# Wire lengths on a square of gates: the 3 × 3 case

I place $N=n^2$ gates on a square grid with unit pitch. Length $l$ is Manhattan distance in gate pitches, each wire joins two gates, and each pair of gates counts once. The expected number of wires of length $l$ is then the number of gate pairs $M(l)$ times the expected number of wires per pair $w(l)$.

## Wires per pair

I take one gate (A) in the interior. From each pair of opposite displacements I keep one, so that no pair of gates is counted twice. This leaves $2l$ gates at distance $l$ (C) and $l(l-1)$ nearer ones (B). A wire that leaves a block uses one terminal of that block. Counting the wires between A, B, C and the outside gives

$$2\,n_{AC}=T_{AB}+T_{BC}-T_B-T_{ABC}.$$

I assume Rent's rule $T=k\,b^p$ for each of these blocks of $b$ gates, with $0<p<1$. Dividing $n_{AC}$ by the $2l$ pairs,

$$w(l)=\frac{k}{4l}\left[(l^2-l+1)^p-(l^2-l)^p-(l^2+l+1)^p+(l^2+l)^p\right].$$

With $x=1/l$ the bracket is $l^{2p}\left[2p(1-p)x^3+O(x^5)\right]$, so for large $l$

$$w(l)\to \tfrac{k}{2}\,p(1-p)\,l^{2p-4}.$$

In what follows I impose $w\propto l^{2p-4}$ at every $l\ge1$ and for every pair, including those at the edge. The comparison below then tests the pair count alone.

## Pairs, counted exactly

A displacement $(a,b)$ fits on the grid in $(n-|a|)(n-|b|)$ ways. Summing over $|a|+|b|=l$ and halving, I get for $1\le l\le n$

$$M(l)=2\sum_{a=0}^{l-1}(n-a)(n-l+a)=\frac{l^3}{3}-2nl^2+2n^2l-\frac{l}{3}.$$

For $n\le l\le 2n-1$ I set $m=2n-l$ and find

$$M(l)=2\sum_{u=1}^{m-1}u(m-u)=\frac{m^3-m}{3}.$$

If I spread the gates uniformly over a square of side $\sqrt N$, the sums become integrals and the last term of each result drops out:

$$G(l)=\begin{cases}\dfrac{l^3}{3}-2\sqrt N\,l^2+2Nl, & l<\sqrt N,\\ \dfrac{(2\sqrt N-l)^3}{3}, & \sqrt N\le l\le 2\sqrt N.\end{cases}$$

The general statement is therefore $I(l)\propto l^{2p-4}\,G(l)$: the Davis–De–Meindl distribution.

## The smallest grid with both branches

The longest distance on the grid is $2n-2$. It exceeds $n$ only if $n>2$, so 3 × 3 is the smallest square with a length on each side of $\sqrt N$. With $s=2p-4$ its mean wire length is

$$\bar l=\frac{\sum_{l=1}^{4}M(l)\,l^{s+1}}{\sum_{l=1}^{4}M(l)\,l^{s}}.$$

I use the controller's Rent exponent, p = 0.55. The shares are each normalised to a sum of one over the integer lengths.

| $l$ | exact pairs $M$ | general $G$ | exact share of wires | general share |
|---|---|---|---|---|
| 1 | 12 | 12.333 | 0.8426 | 0.8378 |
| 2 | 14 | 14.667 | 0.1317 | 0.1335 |
| 3 | 8 | 9.000 | 0.0232 | 0.0253 |
| 4 | 2 | 2.667 | 0.0025 | 0.0033 |
| 5 | 0 | 0.333 | 0 | 0.0002 |

The mean length is 1.186 pitches from the exact count and 1.195 from the general form. The gap $G-M$ is $l/3$ on the first branch and $m/3$ on the second. The entry at $l=5$ is all gap: the grid has no such pair, while the spread-out gates reach up to $2\sqrt N$.

## What happens as the grid grows

On the first branch the relative gap is

$$\frac{G-M}{G}=\frac{1}{l^2-6nl+6n^2}.$$

The denominator falls as $l$ rises to $n$, where it equals $n^2$. The relative gap is thus at most $1/N$ for $l\le\sqrt N$. On the second branch it is $1/m^2$, which vanishes as $n$ grows at fixed $l/n<2$. In that limit the grid count and the general form agree.

## The controller

For N = 2 × 10⁴ gates and the same p, I evaluate the general form at integer $l$ from 1 up to the cutoff $2\sqrt N$, which is 282.8 pitches.

| quantity | 3 × 3, exact count | controller, general form |
|---|---|---|
| share at $l=1$ | 0.843 | 0.588 |
| share at $l>\sqrt N$ | 0.00252 | 1.84 × 10⁻⁴ |
| mean length in pitches | 1.19 | 3.36 |

Going from the small grid to the controller, the mean length rises, while the share of wires longer than $\sqrt N$ falls. The prefactor $k$ cancels from every entry, so these results rest on $N$, $p$ and the imposed power law.

The share of wires falls off within a few pitches on the 3 × 3 grid, while in the controller it extends over a much wider range of lengths and drops ever more steeply beyond $\sqrt N$. The points are the exact count and the curve is the general form for N = 2 × 10⁴ gates, both with p = 0.55 and normalised over the integer lengths. The curve is drawn to just short of the cutoff $2\sqrt N$, where it goes to zero.

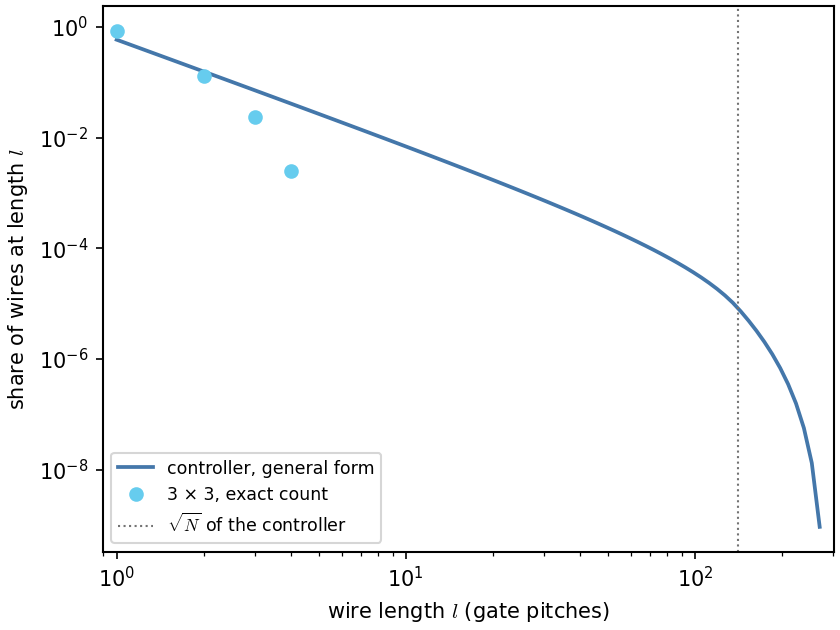

